**Two-box lifetime with destruction only in the upper atmosphere**

The steady burden of a gas released near the ground is its emission rate multiplied by a lifetime T. When the gas is destroyed only in the upper atmosphere, T contains both the time needed to reach the destruction region and the time spent before destruction, including returns to the lower atmosphere. The derivation below expresses T by three rate constants and applies the result to a model of C2F6 released by a fab.

**Premises and conventions**

The atmosphere is divided into a lower box L and an upper box U. M_L and M_U are the masses of the gas in them that stem from the emission considered. The premises are:

(a) Emission enters the lower box at the rate E, in mass per time.
(b) Each box is well mixed. Gas passes from L to U at the rate k_up M_L and from U to L at the rate k_down M_U.
(c) Destruction takes place in the upper box at the rate k M_U. There is no loss in the lower box.
(d) k_up, k_down and k are positive constants, independent of the burden.

All three constants have the dimension of inverse time. The total burden is B = M_L + M_U. The lifetime T is defined as B/E in the steady state.

**Mass balances and steady state**

Conservation of mass in each box gives

dM_L/dt = E − k_up M_L + k_down M_U  (1)
dM_U/dt = k_up M_L − (k_down + k) M_U  (2)

Adding the two equations cancels the transfer terms:

dB/dt = E − k M_U  (3)

Let E be constant. In the steady state all time derivatives vanish, and (3) gives

M_U = E/k  (4)

The upper burden is thus fixed by emission and destruction alone. Setting (1) to zero and inserting (4) gives

k_up M_L = E + k_down E/k
M_L = E/k_up + E k_down/(k k_up)  (5)

The sum of (4) and (5), divided by E, is the lifetime:

**T = 1/k_up + (1/k)(1 + k_down/k_up)**  (6)

Over a common denominator, with S = k_up + k_down + k, this reads

T = S/(k_up k)  (7)

**Meaning of the two terms**

Suppose that the same emission E entered the upper box instead. The total balance (3) is unchanged, so again M_U = E/k. The lower box now receives gas from above alone, and its steady balance is k_up M_L = k_down M_U. Hence M_L = E k_down/(k k_up), and the lifetime for upper emission is

T_U = (1/k)(1 + k_down/k_up)  (8)

Comparison with (6) gives T = 1/k_up + T_U. The first term is the mean time for the first ascent. The second is the mean time that remains after arrival in the upper box. It exceeds 1/k because gas that returns to the lower box is sheltered from destruction there.

**Limits and sensitivity**

Fast destruction: for k → ∞ at fixed transfer rates, the second term of (6) vanishes and

T → 1/k_up  (9)

This is the transport limit. Since the second term is positive for every finite k, T is then larger than 1/k_up.

Slow destruction: for k → 0 at fixed transfer rates, multiplication of (6) by k gives

k T → 1 + k_down/k_up  (10)

The lifetime then grows as 1/k, with a factor set by the ratio of the transfer rates.

The share of the first ascent in the lifetime follows from (7):

(1/k_up)/T = k/S  (11)

The relative sensitivity to the loss constant follows from ln T = ln S − ln k_up − ln k:

d ln T/d ln k = k/S − 1 = −(k_up + k_down)/S  (12)

**Approach to the steady state**

The deviation of the burdens from their steady values obeys (1) and (2) with E = 0. Try M_L = x e^(−rt) and M_U = y e^(−rt) in these equations:

(k_up − r) x = k_down y
(k_down + k − r) y = k_up x

A nonzero solution requires

(k_up − r)(k_down + k − r) = k_up k_down

Expansion cancels the product k_up k_down and leaves

r² − S r + k_up k = 0  (13)

The discriminant can be written as

S² − 4 k_up k = (k_up − k)² + k_down² + 2 k_down (k_up + k)  (14)

It is positive, so the two roots are real and distinct. Their sum S and product k_up k are positive, so both roots are positive. Every deviation therefore decays, and the steady state is reached from any initial burden. With r₁ < r₂,

r₂ = [S + √(S² − 4 k_up k)]/2,  r₁ = k_up k/r₂  (15)

The sum of the two decay times is

1/r₁ + 1/r₂ = (r₁ + r₂)/(r₁ r₂) = S/(k_up k) = T  (16)

The lifetime T thus exceeds the slow decay time 1/r₁ by the fast decay time 1/r₂.

**Burden after a finite period of emission**

Let R(t) be the fraction of a unit pulse, released into the lower box at t = 0, that is still in the atmosphere at time t. It is a combination of e^(−r₁t) and e^(−r₂t). Two initial conditions fix it: R(0) = 1, and R′(0) = 0, because the upper box is empty at the start and (3) then gives no loss. The combination that meets both is

R(t) = [r₂ e^(−r₁t) − r₁ e^(−r₂t)]/(r₂ − r₁)  (17)

Its integral over all times is

∫₀^∞ R dt = (r₂/r₁ − r₁/r₂)/(r₂ − r₁) = (r₁ + r₂)/(r₁ r₂) = T  (18)

T is therefore also the mean residence time of a released molecule.

The balances are linear. A constant emission that starts at t = 0 is a succession of pulses, and its burden is the sum of what remains of each:

B(t) = E ∫₀^t R(s) ds
B(t) = E {T − [(r₂/r₁) e^(−r₁t) − (r₁/r₂) e^(−r₂t)]/(r₂ − r₁)}  (19)

At t = 0 the braces vanish by (18). For t → ∞ the exponentials vanish and B → E T, in agreement with the steady balance.

**Transfer rates from the exchange of air**

The ratio k_down/k_up follows from one further premise: the gas is carried by air, and the air masses A_L and A_U of the boxes are constant. The air flow F upward then equals the air flow downward. The upward flow carries the gas mass F M_L/A_L per time, and the downward flow carries F M_U/A_U. Hence

k_up = F/A_L,  k_down = F/A_U

With a = A_U/(A_L + A_U), the fraction of the air in the upper box,

k_down/k_up = A_L/A_U = (1 − a)/a  (20)

Since 1 + (1 − a)/a = 1/a, equation (6) becomes

T = 1/k_up + 1/(a k)  (21)

**Numerical illustration: C2F6 with very slow upper-atmosphere loss**

Consider a model fab whose chambers discharge 5000 kg of C2F6 per year. An abatement unit destroys the fraction η = 0.8 of it, and the remainder enters the lower box. The emission is

E = (1 − η) × 5000 kg per year = 1000 kg per year

The atmospheric parameters are assumed: an upper air fraction a = 0.2, a downward transfer time 1/k_down = 2 years, and a local loss time 1/k = 2000 years, averaged over the upper box. The results are those of this model.

Equation (20) gives the upward transfer time:

1/k_up = (1/k_down)(1 − a)/a = 8 years

The second term of (6) is

(1/k)(1 + k_down/k_up) = 10000 years

The lifetime is their sum:

**T = 10008 years**

The first ascent contributes the share k/S = 0.0799 % of this lifetime. By (12) the sensitivity d ln T/d ln k is −0.9992at fixed transfer rates. With the same transfer rates and infinitely fast destruction, the lifetime would fall to the transport limit of 8 years.

The lifetime T is plotted against the local loss time 1/k, together with the two terms of (6), for an upper air fraction of 0.2 and a downward transfer time of 2 years. The two terms are equal at 1/k = 1.60 years: for much faster destruction T levels off at the transport limit, and for much slower destruction it grows in proportion to 1/k. The assumed loss time of 2000 years lies far inside the second regime.

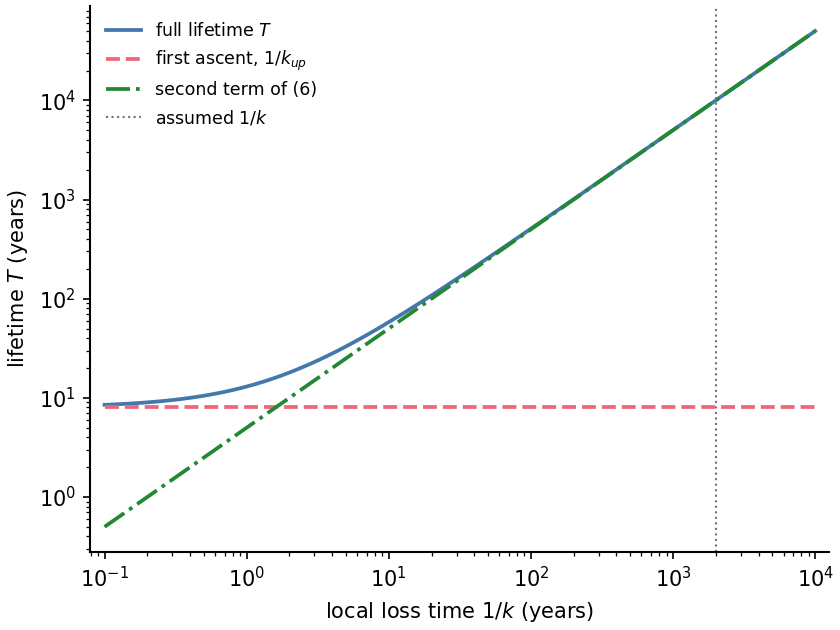

If the emission continued unchanged until the steady state, the burden would be

E T = 1.0008 × 10⁷ kg

The decay times from (15) are 1/r₁ = 10006.4 years and 1/r₂ = 1.6 years. Their sum reproduces T, as (16) requires.

For an operating period of 30 years, (19) gives the burden at its end:

B = 29960 kg

The mass released in this period is 30000 kg, of which 0.135 % has been destroyed in the atmosphere. The burden has reached 0.299 % of its steady value. In this model, an account of the burden at the end of operation is therefore set by the cumulative emission, while the steady burden E T describes emission sustained for times long compared with 1/r₁.